\section*{Lattice fundamental measure theory and its Bethe limit}

\subsection*{1. Premises and conventions}

\textbf{Premise 1 (lattice).} The lattice is a finite connected graph of $N\ge 2$ sites. It is bipartite: the sites fall into two sublattices $A$ and $B$, and every bond $\langle ij\rangle$ joins a site of $A$ to a site of $B$. Site $i$ has $q_i$ neighbors. A sum over bonds counts each bond once.

\textbf{Premise 2 (particles).} Each site has an occupation number $n_i\in\{0,1\}$, and nearest neighbors exclude each other, so that $n_in_j=0$ on every bond. There is no other interaction between particles. The system is in equilibrium at temperature $T$ and chemical potential $\mu$. A particle on site $i$ has the energy $v_i$. We write $\beta=1/k_BT$, define the activities $z_i=e^{\beta(\mu-v_i)}$, and set $0\ln 0=0$.

The grand partition function, the probability of an allowed configuration $n$ and the mean occupations are
\begin{equation}
\Xi=\sum_{n\ \mathrm{allowed}}\prod_i z_i^{n_i},\qquad
P(n)=\frac{1}{\Xi}\prod_i z_i^{n_i},\qquad
\rho_i=\frac{\partial\ln\Xi}{\partial\ln z_i}.
\end{equation}
The second derivatives of $\ln\Xi$ with respect to the $\ln z_i$ form the covariance matrix of the $n_i$. This matrix is positive definite, because the empty configuration and all one-particle configurations are allowed, so that no nontrivial linear combination of the $n_i$ is constant. Hence $\ln\Xi$ is strictly convex, and the profile $\rho=\{\rho_i\}$ determines the activities. The intrinsic free energy is the Legendre transform
\begin{equation}\label{eq:legendre}
\beta F[\rho]=\sum_i\rho_i\ln z_i-\ln\Xi=\sum_n P(n)\ln P(n),
\end{equation}
where the second form follows by averaging $\ln P=\sum_i n_i\ln z_i-\ln\Xi$. At given activities the equilibrium profile minimizes
\begin{equation}\label{eq:omega}
\beta\Omega[\rho]=\beta F[\rho]-\sum_i\rho_i\ln z_i .
\end{equation}
The excess free energy is defined by
\begin{equation}\label{eq:split}
\beta F=\sum_i\rho_i(\ln\rho_i-1)+\beta F_{\mathrm{ex}} .
\end{equation}
With this convention the ban on double occupation of a site is part of $F_{\mathrm{ex}}$.

\textbf{Premise 3 (fundamental measure approximation).} A \emph{cavity} is a set of sites that can hold at most one particle. We approximate $F_{\mathrm{ex}}$ by a linear combination of the excess free energies of all cavities of the lattice, with weights that do not depend on the profile. The weights are fixed by requiring the correct $F_{\mathrm{ex}}$ for every profile that vanishes outside a single cavity. The equilibrium state of the approximation is the global minimum of \eqref{eq:omega} with this functional.

\subsection*{2. Free energy of one cavity}

Let $z_i=0$ outside a cavity $C$. The allowed configurations are the empty one and those with one particle in $C$. Therefore
\begin{equation}
\Xi=1+\sum_{i\in C}z_i,\qquad \rho_i=\frac{z_i}{\Xi},\qquad
\eta_C\equiv\sum_{i\in C}\rho_i=1-\frac{1}{\Xi}.
\end{equation}
Inversion gives $\Xi=1/(1-\eta_C)$ and $z_i=\rho_i/(1-\eta_C)$. Inserting these in \eqref{eq:legendre},
\begin{equation}
\beta F=\sum_{i\in C}\rho_i\ln\rho_i+(1-\eta_C)\ln(1-\eta_C).
\end{equation}
Subtracting the ideal term of \eqref{eq:split} leaves $\beta F_{\mathrm{ex}}=\phi_0(\eta_C)$, with
\begin{equation}\label{eq:phi0}
\phi_0(\eta)=\eta+(1-\eta)\ln(1-\eta).
\end{equation}
The excess free energy of a cavity thus depends on the profile through the total occupation $\eta_C$ alone. We shall need $\phi_0(0)=0$ and $\phi_0''(\eta)=1/(1-\eta)$.

\subsection*{3. Sum over cavities and M\"obius inversion}

Any two sites of a cavity must be neighbors, since otherwise both could be occupied. Among any three sites of a bipartite lattice, two lie on the same sublattice and are not neighbors. A cavity therefore has one or two sites. The maximal cavities are the bonds, and two different bonds overlap in a single site or not at all. By Premise 3,
\begin{equation}\label{eq:ansatz}
\beta F_{\mathrm{ex}}=\sum_{\langle ij\rangle}a_{ij}\,\phi_0(\rho_i+\rho_j)+\sum_i a_i\,\phi_0(\rho_i).
\end{equation}

First take a profile that vanishes outside site $i$. The site itself and each bond through it contribute a multiple of $\phi_0(\rho_i)$, and all other terms vanish. The sum must be $\phi_0(\rho_i)$, so
\begin{equation}\label{eq:sitecond}
a_i+\sum_{j\sim i}a_{ij}=1,
\end{equation}
where $j\sim i$ runs over the neighbors of $i$.

Next take a profile that vanishes outside the bond $\langle ij\rangle$. Site $i$ and the other bonds through it contribute $\phi_0(\rho_i)$ with the total weight $1-a_{ij}$, by \eqref{eq:sitecond}, and the same holds for $j$. The requirement reads
\begin{equation}
a_{ij}\,\phi_0(\rho_i+\rho_j)+(1-a_{ij})\bigl[\phi_0(\rho_i)+\phi_0(\rho_j)\bigr]=\phi_0(\rho_i+\rho_j).
\end{equation}
Differentiating with respect to both $\rho_i$ and $\rho_j$ gives $(a_{ij}-1)\phi_0''=0$. Hence $a_{ij}=1$ is necessary, and substitution shows that it is sufficient.

No larger cavity contains a bond, so the conditions for sites and bonds have a common form: for every cavity $C$,
\begin{equation}\label{eq:count}
\sum_{C'\supseteq C}a_{C'}=1 .
\end{equation}
The matrix of this linear system has the entry 1 where $C\subseteq C'$ and 0 elsewhere. When the cavities are ordered by size it is triangular with unit diagonal, so the solution is unique. Its inverse is the M\"obius function $M$ of the ordering by inclusion, defined by
\begin{equation}
M(C,C)=1,\qquad M(C,C')=-\sum_{C\subseteq D\subsetneq C'}M(C,D).
\end{equation}
For a site and a bond through it, the recursion gives $M=-1$. M\"obius inversion of \eqref{eq:count} then yields
\begin{equation}
a_C=\sum_{C'\supseteq C}M(C,C'),\qquad\text{that is,}\qquad a_{ij}=1,\quad a_i=1-q_i .
\end{equation}
The functional is
\begin{equation}\label{eq:fmt}
\boxed{\;\beta F_{\mathrm{ex}}=\sum_{\langle ij\rangle}\phi_0(\rho_i+\rho_j)-\sum_i(q_i-1)\,\phi_0(\rho_i).\;}
\end{equation}
The bond sum counts each site $q_i$ times, and the second sum removes $q_i-1$ of these counts. For uniform coordination $q_i=q$, the factor $q-1$ stands in front of the site sum.

\subsection*{4. The Euler--Lagrange equation}

Insert \eqref{eq:phi0} and \eqref{eq:fmt} in \eqref{eq:split}. The terms linear in $\rho_i$ have the coefficient $-1+q_i-(q_i-1)=0$ and drop out, leaving
\begin{equation}\label{eq:bethe}
\begin{split}
\beta F={}&\sum_i\bigl[\rho_i\ln\rho_i-(q_i-1)(1-\rho_i)\ln(1-\rho_i)\bigr]\\
&+\sum_{\langle ij\rangle}(1-\rho_i-\rho_j)\ln(1-\rho_i-\rho_j).
\end{split}
\end{equation}
Stationarity of \eqref{eq:omega} requires $\partial\beta F/\partial\rho_i=\ln z_i$. In the derivative the constants $1+(q_i-1)-q_i$ cancel, and exponentiation gives
\begin{equation}\label{eq:el}
z_i=\frac{\rho_i\,(1-\rho_i)^{q_i-1}}{\prod_{j\sim i}(1-\rho_i-\rho_j)} .
\end{equation}

\subsection*{5. The Bethe form: exactness on trees and in one dimension}

Let the lattice be a tree, that is, a graph without loops, and choose one site $r$ as its root. Every other site $j$ has one parent $i$, its neighbor on the path to the root. The statistical weight of a configuration is a product of site factors $z_i^{n_i}$ and bond factors $1-n_in_j$. Once the occupation of a parent $i$ is fixed, this product separates into a factor for the branch that starts at its child $j$ and a factor for the rest of the tree. The branch is then statistically independent of the rest.

Denote the one-site and two-site probabilities by $p_i$ and $p_{ij}$. Adding the sites in order of their distance from the root, and using the chain rule of probability, we obtain
\begin{equation}\label{eq:tree}
P(n)=p_r(n_r)\prod_{i\to j}\frac{p_{ij}(n_i,n_j)}{p_i(n_i)}
=\frac{\prod_{\langle ij\rangle}p_{ij}(n_i,n_j)}{\prod_i p_i(n_i)^{q_i-1}} .
\end{equation}
Here $i\to j$ runs over all parent--child pairs. The second form holds because the root has $q_r$ children and every other site has $q_i-1$. Equation \eqref{eq:legendre} now becomes
\begin{equation}\label{eq:pair}
\beta F=\sum_{\langle ij\rangle}\sum_{n_i,n_j}p_{ij}\ln p_{ij}-\sum_i(q_i-1)\sum_{n_i}p_i\ln p_i .
\end{equation}
The exclusion rule fixes these probabilities in terms of the profile. We have $p_i(1)=\rho_i$, $p_i(0)=1-\rho_i$ and $p_{ij}(1,1)=0$, and therefore
\begin{equation}
p_{ij}(1,0)=\rho_i,\qquad p_{ij}(0,1)=\rho_j,\qquad p_{ij}(0,0)=1-\rho_i-\rho_j .
\end{equation}
In \eqref{eq:pair} the term $\rho_i\ln\rho_i$ then occurs with the coefficient $q_i-(q_i-1)=1$, and the remaining terms are those of \eqref{eq:bethe}. The two expressions are identical.

The functional \eqref{eq:fmt} is therefore exact on every finite tree, for arbitrary site energies. An open chain is a tree, so the functional is exact in one dimension. On a lattice with loops, the Bethe approximation is defined as the use of \eqref{eq:pair} for the free energy. Under Premises 1--3, fundamental measure theory thus coincides with the Bethe approximation.

As a check, take a long chain with equal activities $z$. Its transfer matrix has the entries $(1-nn')z^{n'}$, and the larger eigenvalue $\lambda$ satisfies $\lambda^2=\lambda+z$. Since $\ln\Xi/N\to\ln\lambda$, the filling is $\rho=d\ln\lambda/d\ln z=(\lambda-1)/(2\lambda-1)$. It follows that
\begin{equation}
\frac{\rho(1-\rho)}{(1-2\rho)^2}=\lambda(\lambda-1)=z,
\end{equation}
which is \eqref{eq:el} for a uniform profile with two neighbors per site.

\subsection*{6. Reduction to two sublattice densities}

From here on let $q_i=q\ge2$ and $z_i=z$ on all sites, with periodic boundaries that keep the lattice bipartite. Share each site term equally among the $q$ bonds of that site. Equations \eqref{eq:omega} and \eqref{eq:bethe} give
\begin{equation}\label{eq:w}
\begin{aligned}
\beta\Omega&=\frac1q\sum_{\langle ij\rangle}w(\rho_i,\rho_j),\\
w(x,y)&=g(x)+g(y)+q(1-x-y)\ln(1-x-y)-(x+y)\ln z,\\
g(x)&=x\ln x-(q-1)(1-x)\ln(1-x).
\end{aligned}
\end{equation}
The function $w$ is symmetric and continuous on the closed triangle $x\ge0$, $y\ge0$, $x+y\le1$, so it has a minimum there. If $(x,y)$ is a minimum point, the profile with $\rho_A=x$ on all of $A$ and $\rho_B=y$ on all of $B$ minimizes every bond term at once. The global minimization over all profiles is thereby reduced to the minimization of $w$.

The minimum does not lie on the boundary of the triangle. At a boundary point other than the corners $(1,0)$ and $(0,1)$, an inward step of length $\epsilon$ changes $w$ by a positive multiple of $\epsilon\ln\epsilon$ plus terms of order $\epsilon$. This change is negative for small $\epsilon$. At the two corners, $w(1-\epsilon,0)-w(1,0)=\epsilon\ln\epsilon+O(\epsilon)$ is negative as well. The minimum is therefore an interior stationary point, and it satisfies
\begin{equation}\label{eq:two}
z\,(1-\rho_A-\rho_B)^q=\rho_A(1-\rho_A)^{q-1}=\rho_B(1-\rho_B)^{q-1}.
\end{equation}
We define the filling $\rho=(\rho_A+\rho_B)/2$ and the order parameter $m=(\rho_A-\rho_B)/2$.

\subsection*{7. The uniform state and its instability}

For $m=0$, equation \eqref{eq:two} gives
\begin{equation}\label{eq:zu}
z=z_u(\rho)=\frac{\rho(1-\rho)^{q-1}}{(1-2\rho)^q},\qquad 0<\rho<\tfrac12 .
\end{equation}
At this point the Hessian of $w$ has the diagonal entries $g''(\rho)+q/(1-2\rho)$ and the off-diagonal entries $q/(1-2\rho)$. Its eigenvectors are the uniform mode $(1,1)$ and the staggered mode $(1,-1)$, with the eigenvalues
\begin{equation}\label{eq:eig}
\begin{aligned}
\Lambda_+&=\frac1\rho-\frac{q-1}{1-\rho}+\frac{2q}{1-2\rho}=\frac{d\ln z_u}{d\rho},\\
\Lambda_-&=\frac1\rho-\frac{q-1}{1-\rho}=\frac{1-q\rho}{\rho(1-\rho)} .
\end{aligned}
\end{equation}
Because $2q/(1-2\rho)>(q-1)/(1-\rho)$, the eigenvalue $\Lambda_+$ is positive. Hence $z_u$ rises monotonically from zero to infinity, and each activity has one uniform solution.

The eigenvalue $\Lambda_-$ is positive for $\rho<1/q$ and negative for $\rho>1/q$. For $q\ge3$ the sign change lies inside the allowed range of fillings. Inserting $\rho=1/q$ in \eqref{eq:zu}, we find that the powers of $q$ cancel:
\begin{equation}\label{eq:crit}
\boxed{\;\rho_c=\frac1q,\qquad z_c=\frac{(q-1)^{q-1}}{(q-2)^q}\qquad(q\ge3).\;}
\end{equation}
For $z>z_c$ the uniform solution is a saddle point of $w$.

For $q=2$, equation \eqref{eq:two} with $\rho_A\ne\rho_B$ would require $\rho_A+\rho_B=1$, which is not an interior point. The chain therefore stays uniform at every finite activity.

\subsection*{8. The ordered state and the continuity of the transition}

Let $q\ge3$. To establish that the transition is continuous, we find all nonuniform solutions of \eqref{eq:two} and show that none exists for $z\le z_c$. By symmetry it suffices to take $\rho_A>\rho_B$. Put
\begin{equation}
t=e^{2s}=\frac{1-\rho_B}{1-\rho_A},\qquad s>0 .
\end{equation}
The second equality of \eqref{eq:two} says that $\rho_A=t^{q-1}\rho_B$. The definition of $t$ then reads $1-\rho_B=t-t^q\rho_B$, so $\rho_B=(t-1)/(t^q-1)$. With $t^k-1=2e^{ks}\sinh ks$ we obtain
\begin{equation}\label{eq:param}
\rho_{A,B}=e^{\pm(q-1)s}\,\frac{\sinh s}{\sinh qs},\qquad
1-\rho_{A,B}=e^{\mp s}\,\frac{\sinh[(q-1)s]}{\sinh qs},
\end{equation}
where the upper signs belong to $A$. Sums and differences of these expressions give
\begin{equation}\label{eq:rhom}
1-2\rho=\frac{\sinh[(q-2)s]}{\sinh qs},\qquad
m=\frac{\sinh s\,\sinh[(q-1)s]}{\sinh qs}.
\end{equation}
In the first equality of \eqref{eq:two} the exponentials and the powers of $\sinh qs$ cancel, which leaves
\begin{equation}\label{eq:zs}
z(s)=\frac{\sinh s\,\sinh^{q-1}[(q-1)s]}{\sinh^q[(q-2)s]} .
\end{equation}
As $s\to0$, we have $z\to z_c$, $\rho\to1/q$ and $m\to0$. As $s\to\infty$, the activity grows as $e^{2s}$, while $\rho_A\to1$ and $\rho_B\to0$.

To show that $z(s)$ is monotonic, introduce $L(u)=u\coth u$. Since $\tanh u<u$ for $u>0$, we have $L>1$, and hence $L''=2(L-1)/\sinh^2u>0$. Together with $L'(0)=0$, this makes $L$ convex and strictly increasing for $u>0$. Logarithmic differentiation of \eqref{eq:zs} gives
\begin{equation}
s\,\frac{d\ln z}{ds}=L(s)+(q-1)\,L\bigl((q-1)s\bigr)-q\,L\bigl((q-2)s\bigr).
\end{equation}
Apply Jensen's inequality to the first two terms, with the weights $1/q$ and $(q-1)/q$. The weighted mean of their arguments is $[1+(q-1)^2]s/q=(q-2+2/q)s$, so
\begin{equation}
s\,\frac{d\ln z}{ds}\ge q\Bigl[L\bigl((q-2+2/q)s\bigr)-L\bigl((q-2)s\bigr)\Bigr]>0 .
\end{equation}
The filling also increases with $s$, because \eqref{eq:rhom} gives $s\,d\ln(1-2\rho)/ds=L((q-2)s)-L(qs)<0$.

For $z\le z_c$ the uniform solution is thus the sole stationary point, and it is the global minimum. For $z>z_c$ there are three stationary points: the uniform saddle and two ordered solutions related by the exchange of $A$ and $B$. The ordered solutions have equal $w$ and are the global minima. Since $s\to0$ as $z$ decreases to $z_c$, neither $\rho$ nor $m$ jumps, and the transition is continuous. Each filling between 0 and $1/2$ belongs to one activity, so there is no interval of coexistence between different fillings.

The behavior near the threshold follows from $\ln\sinh u=\ln u+u^2/6+O(u^4)$. Using $1+(q-1)^3-q(q-2)^2=q(q-1)$ in \eqref{eq:zs} and $q^2-(q-2)^2=4(q-1)$ in \eqref{eq:rhom}, we find
\begin{equation}
\begin{aligned}
\ln\frac{z}{z_c}&=\frac{q(q-1)}{6}\,s^2+O(s^4),\\
\rho-\rho_c&=\frac{(q-1)(q-2)}{3q}\,s^2+O(s^4),\\
m&=\frac{q-1}{q}\,s+O(s^3).
\end{aligned}
\end{equation}
Eliminating $s$ gives, to leading order,
\begin{equation}
m^2\simeq\frac{3(q-1)}{q(q-2)}\,(\rho-\rho_c)\simeq\frac{6(q-1)}{q^3}\,\ln\frac{z}{z_c}.
\end{equation}
The order parameter therefore has the exponent $1/2$. The response $\chi=d\rho/d\ln z$ equals $1/\Lambda_+$ below the threshold. Just above it, $\chi$ is the ratio of the two coefficients of $s^2$. The two limits at $z_c$ are
\begin{equation}\label{eq:chi}
\chi_<=\frac{q-2}{2q^2},\qquad \chi_>=\frac{2(q-2)}{q^2}.
\end{equation}
The response jumps by a factor of 4 for every $q\ge3$. On a lattice with loops, the threshold \eqref{eq:crit}, the exponent and this jump are results of the approximation defined by Premise 3.

\subsection*{9. Illustration: lithium on the diamond sublattice of a spinel oxide}

Consider a model spinel oxide, taken as the lithium-storing layer of an electrochemical memory cell, at $T=300$ K. Its lithium sites form a diamond net: two face-centered cubic sublattices displaced by a quarter of the body diagonal of the cubic cell. Each site has four neighbors, all on the other sublattice, so Premise 1 holds with $q=4$. We assume a rigid host, nearest-neighbor exclusion between lithium ions and no further interaction.

Each inserted lithium atom, ion and electron together, is assigned the energy $v=-eV_0$ relative to a lithium reference electrode. Here $e$ is the elementary charge, and $V_0=4$ V is an assumed parameter, independent of the filling. With $\mu$ measured from the same reference, the open-circuit voltage is
\begin{equation}\label{eq:volt}
V=-\frac{\mu}{e}=V_0-\frac{k_BT}{e}\ln z,
\end{equation}
where $k_BT/e=25.9$ mV. All numbers that follow belong to this model, treated with the functional \eqref{eq:fmt}.

\textbf{Threshold.} By \eqref{eq:crit}, ordering sets in when one quarter of the sites hold lithium, at $z_c=27/16$. The corresponding voltage is $V_c=3.986$ V. By \eqref{eq:chi}, the response jumps there from $1/16$ to $1/4$. The differential capacity per site in units of $e$, $-d\rho/dV=e\chi/k_BT$, accordingly rises from 2.42 $\mathrm{V}^{-1}$ on the uniform side to 9.67 $\mathrm{V}^{-1}$ on the ordered side.

\textbf{Ordered branch.} For $q=4$ the parameter $s$ can be eliminated. Put $c=\cosh2s$, so that $\sinh4s=2c\sinh2s$, $\sinh3s=(2c+1)\sinh s$ and $\sinh^22s=2(c+1)\sinh^2s$. Equations \eqref{eq:param}--\eqref{eq:zs} become
\begin{equation}
1-2\rho=\frac1{2c},\qquad \rho_A\rho_B=\frac{1}{8c^2(c+1)},\qquad z=\frac{(2c+1)^3}{4(c+1)^2}.
\end{equation}
Substituting $c=1/[2(1-2\rho)]$ and using $m^2=\rho^2-\rho_A\rho_B$, we obtain for $1/4\le\rho<1/2$
\begin{equation}\label{eq:q4}
m=(1-\rho)\sqrt{\frac{4\rho-1}{3-4\rho}},\qquad
z=\frac{8(1-\rho)^3}{(1-2\rho)(3-4\rho)^2}.
\end{equation}

\textbf{Values at one filling.} At the given filling $\rho=0.35$, equation \eqref{eq:q4} yields $m=0.325$. The sublattice occupations are $\rho_A=0.675$ and $\rho_B=0.025$. The activity is $z=2.86$, and \eqref{eq:volt} gives $V=3.973$ V. The unstable uniform state of the same filling has $z_u=11.9$ and a voltage of 3.936 V.

The bond term of \eqref{eq:bethe} depends on $\rho_A+\rho_B$ and is the same in both states. The free energy gained per site by ordering is therefore
\begin{equation}
\Delta f=k_BT\Bigl[g(\rho)-\tfrac12 g(\rho+m)-\tfrac12 g(\rho-m)\Bigr].
\end{equation}
At this filling, lithium ordering lowers the free energy of the model by 1.72 meV per site and raises its open-circuit voltage by 36.8 mV.

The filling $\rho$ is varied in the figure, which shows the open-circuit voltage \eqref{eq:volt} of the equilibrium state and of the uniform state for $q=4$, $T=300$ K and $V_0=4$ V. The two curves coincide up to $\rho_c=1/4$, where the equilibrium voltage passes through $V_c=3.986$ V with a kink and the magnitude of its slope drops by a factor of 4. Beyond this point the ordered branch \eqref{eq:q4} lies above the unstable uniform one and keeps falling, without the plateau that coexistence of two fillings would produce.

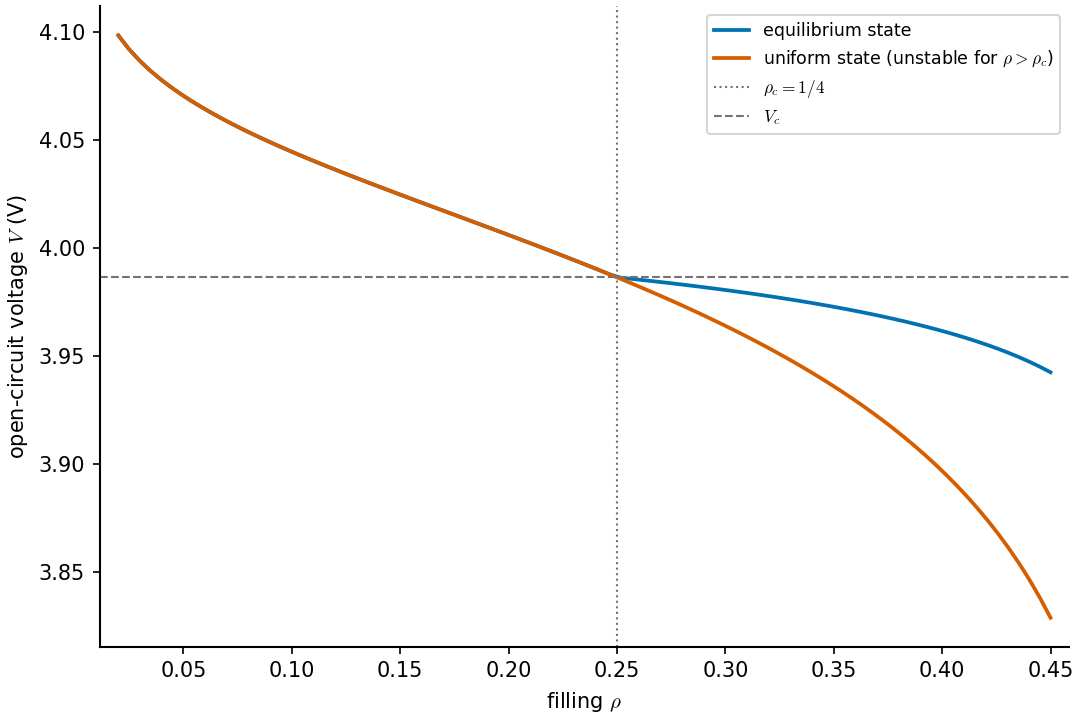

